Question

I am modelling the swing curve of a KrF resist with a fluoropolymer top coating. The wavelength is 248 nm and the resist is D = 400 nm thick. No measured optical data are at hand, so I assume a resist index n = 1.75, a resist absorption coefficient α = 0.0005 nm⁻¹, a coating index n_c = 1.40 and a substrate intensity reflectance R₂ = 0.3 seen from inside the resist. How large is the swing in the energy coupled into the resist, how does it scale with each parameter, and where does one regime give way to the next?

Answer

Let R₁ be the intensity reflectance of the top of the resist, coating included, also seen from inside the resist. Then

  S = 4x/(1 + x²),  x = √(R₁R₂) exp(−αD),

where S is the peak-to-valley change of the coupling factor divided by its midpoint. For small x this becomes S ≈ 4√(R₁R₂) exp(−αD). In your model S is 0.482 without the coating and 0.101 with a quarter-wave coating.

1. Premises and derivation

The light is a monochromatic plane wave at normal incidence, the layers are flat, and α does not change during exposure. Fields vary as exp(−iωt), and α is the intensity absorption coefficient. Extinction is kept in propagation through the resist and dropped from the interface coefficients. The coating is lossless, with air above it.

Write the two internal amplitude reflection coefficients as r₁ = √R₁ exp(iφ₁) and r₂ = √R₂ exp(iφ₂). A round trip through the resist multiplies the amplitude by

  r₁r₂ exp(4πinD/λ) exp(−αD) = x exp(iφ),  φ = φ₁ + φ₂ + 4πnD/λ.

The decay factor is exp(−αD) because the path is 2D and amplitude decays at the rate α/2. Summing all round trips gives the downward amplitude just below the top surface, relative to its value without a substrate reflection: 1/(1 − x exp(iφ)). Its squared modulus is the coupling factor:

  C = 1/(1 + x² − 2x cos φ).

At fixed x the extremes are C_max = 1/(1 − x)² and C_min = 1/(1 + x)². Hence

  C_max − C_min = 4x/(1 − x²)²,
  (C_max + C_min)/2 = (1 + x²)/(1 − x²)²,

and the ratio is S = 4x/(1 + x²).

The choice of denominator matters beyond leading order. The average of C over φ is 1/(1 − x²), so dividing by that average would give 4x/(1 − x²) instead.

2. Dimensional analysis

The lengths are λ, D, 1/α and the coating thickness d_c. They enter through three dimensionless groups: αD, nD/λ and n_c d_c/λ. The group nD/λ sets the phase φ and drops out when the extremes are taken. The group n_c d_c/λ acts through R₁. What remains is

  S = function of R₁R₂ exp(−2αD).

Scaling every length by one factor, at fixed indices and fixed R₂, therefore leaves S unchanged.

The phase advances by 2π when D grows by λ/(2n), which is 70.9 nm here. Over that step x is multiplied by exp(−αλ/2n) = 0.965. S is thus a local envelope quantity, taken at fixed x.

A compact form shows the whole scaling. With x = exp(−y),

  S = 2/cosh y,  y = αD + ½ ln[1/(R₁R₂)].

Absorption and the two reflectances add up in a single variable y ≥ 0.

3. Small and large x

Small x:   S = 4x(1 − x² + …)
x = 1 − u, small u:   S = 2 − u² − u³ − …

The first form is linear. The second is a plateau at 2, approached with zero slope. The leading forms 4x and 2 meet at x = 1/2, where the full result is S = 8/5. I take this as the crossover.

The full result S = 4x/(1 + x²) is compared with its leading forms 4x and 2 in the plot, for x from 0 to 1; no other parameter enters. The full curve follows the linear form at small x, passes below the corner where the two forms meet, and flattens onto the plateau as x approaches 1.

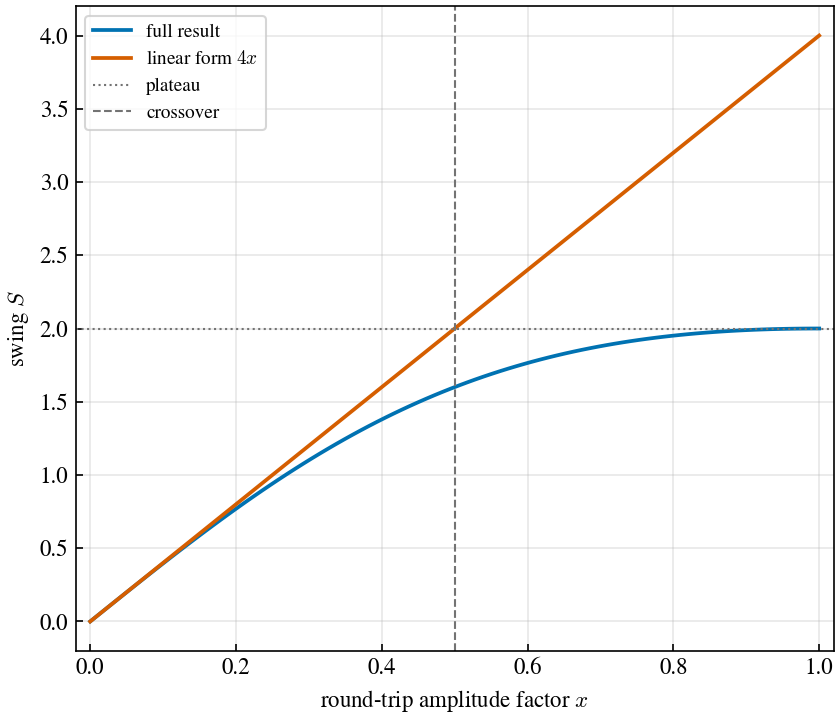

Since 4x/S = 1 + x², the linear formula overestimates S by the relative amount x². The logarithmic sensitivity is

  g = d ln S/d ln x = (1 − x²)/(1 + x²),

which falls from 1 at small x to 0 at x = 1.

4. Absorption and thickness

Let x₀ = √(R₁R₂), S₀ = 4x₀/(1 + x₀²) and g₀ = (1 − x₀²)/(1 + x₀²).

Small αD:   S = S₀[1 − g₀αD + ½(2g₀² − 1)(αD)² + …]
Large αD:   S = 4x₀ exp(−αD)[1 − x₀² exp(−2αD) + …]

Two cases follow.

• If x₀ > 1/2, the film leaves the plateau side at D = ln(2x₀)/α. This thickness is at most ln 2/α.

• If x₀ < 1/2, the film is on the linear side at every thickness. The remaining scale is 1/α, over which the linear form falls by a factor e.

In your model αD = 0.200 and 1/α = 2000 nm.

5. The two reflectances

R₁ and R₂ enter as a product, so one discussion serves both. Let b = √R₂ exp(−αD), so that x = b√R₁.

Small R₁:   S = 4b√R₁(1 − b²R₁ + …)
R₁ = 1 − δ, small δ:   S = [4b/(1 + b²)][1 − (δ/2)(1 − b²)/(1 + b²) + …]

In the first regime, cutting R₁ by a factor 100 cuts the leading swing by a factor 10. In the second, S is first order in δ unless b = 1, where S = 2(1 − δ²/8 + …).

The crossover x = 1/2 lies at R₁ = exp(2αD)/(4R₂). It is reachable with R₁ ≤ 1 if R₂ exp(−2αD) ≥ 1/4.

For an uncoated resist, √R₁ = (n − 1)/(n + 1). This is below 1/2 for 1 < n < 3. With R₂ ≤ 1, an uncoated film in that index range therefore stays on the linear side whatever its substrate and absorption.

6. What the top coating does

Let δ_c = 2πn_c d_c/λ be the one-way phase in the coating. Matching the fields at its two faces gives

  r₁ = [(n − 1) cos δ_c − i(n/n_c − n_c) sin δ_c] / [(n + 1) cos δ_c − i(n/n_c + n_c) sin δ_c].

Thin coating. Expanding |r₁|² about δ_c = 0, with R_b = [(n − 1)/(n + 1)]², gives

  R₁ = R_b{1 − 4n(n_c² − 1)(n² − n_c²)δ_c²/[n_c²(n² − 1)²] + …}.

For 1 < n_c < n the reflectance falls, but the first change is quadratic in thickness.

Quarter-wave coating. At δ_c = π/2,

  √R₁ = |n − n_c²|/(n + n_c²).

This vanishes at n_c = √n, which is 1.32 for your resist. The required thickness is d_c = λ/(4n_c) = 44.3 nm for your coating.

Thick coating. R₁ repeats whenever δ_c grows by π, so a half-wave coating returns the uncoated value. In this lossless model, extra thickness brings no further decay.

Near the ideal point, set n_c = √n(1 + ε) and δ_c = π/2 + η. To leading order,

  R₁ = ε² + η²(n − 1)²/(4n).

Index and thickness errors add in quadrature. They contribute equally at |η| = 2√n|ε|/(n − 1). Your assumed index gives ε = 0.0583, so the leading-order crossover is a thickness error of 5.80 nm. Below it, the index mismatch sets the residual swing; above it, the thickness error does.

7. Numbers for the model

Uncoated resist
  √R₁ = 0.273
  x = 0.122
  S = 0.482
  linear formula 4x = 0.489

Quarter-wave top coating
  √R₁ = 0.0566
  x = 0.0254
  S = 0.101
  linear formula 4x = 0.102

The coating reduces the swing by a factor 4.75. Both cases lie on the linear side of x = 1/2. The relative excess of the linear formula is 0.0150 without the coating and 6.44 × 10⁻⁴ with it. These values belong to the assumed parameters, not to a particular resist or fluoropolymer.

8. A second limit: energy averaged over the film

C describes the downward wave. The energy absorbed through the whole film also contains the interference between the downward and upward waves, and this sets a floor when R₁ becomes small.

Take αD → 0 and let k = 2πn/λ. The depth-averaged intensity, in the units used for C, is

  C{1 + R₂ + 2√R₂[sin(φ₂ + 2kD) − sin φ₂]/(2kD)}.

For a quarter-wave coating r₁ is real, so φ₁ is 0 or π. To first order in √R₁ and 1/(kD), the thickness-dependent parts of C and of the bracket are then a cosine and a sine of the same angle. Their amplitudes add in quadrature, and the averaged swing is

  S_avg ≈ 4√R₂ √(R₁ + β²),  β = λ/[4πnD(1 + R₂)].

There are two regimes:

√R₁ ≫ β:   S_avg ≈ 4√(R₁R₂)[1 + β²/(2R₁)]
√R₁ ≪ β:   S_avg ≈ 4√R₂ β[1 + R₁/(2β²)]

The first recovers the coupling-factor result. The second is a floor that improving the coating does not remove; it scales as λ/(nD). The crossover is at

  D = λ/[4πn(1 + R₂)√R₁].

With α set to zero and your other parameters kept, the crossover thickness for the coated film is 153 nm. Your film is thicker, so the coupling term is the larger one. In this limit the leading coupling swing is 4√(R₁R₂) = 0.124, the averaged swing is 0.133, and the floor for R₁ → 0 is 0.0475.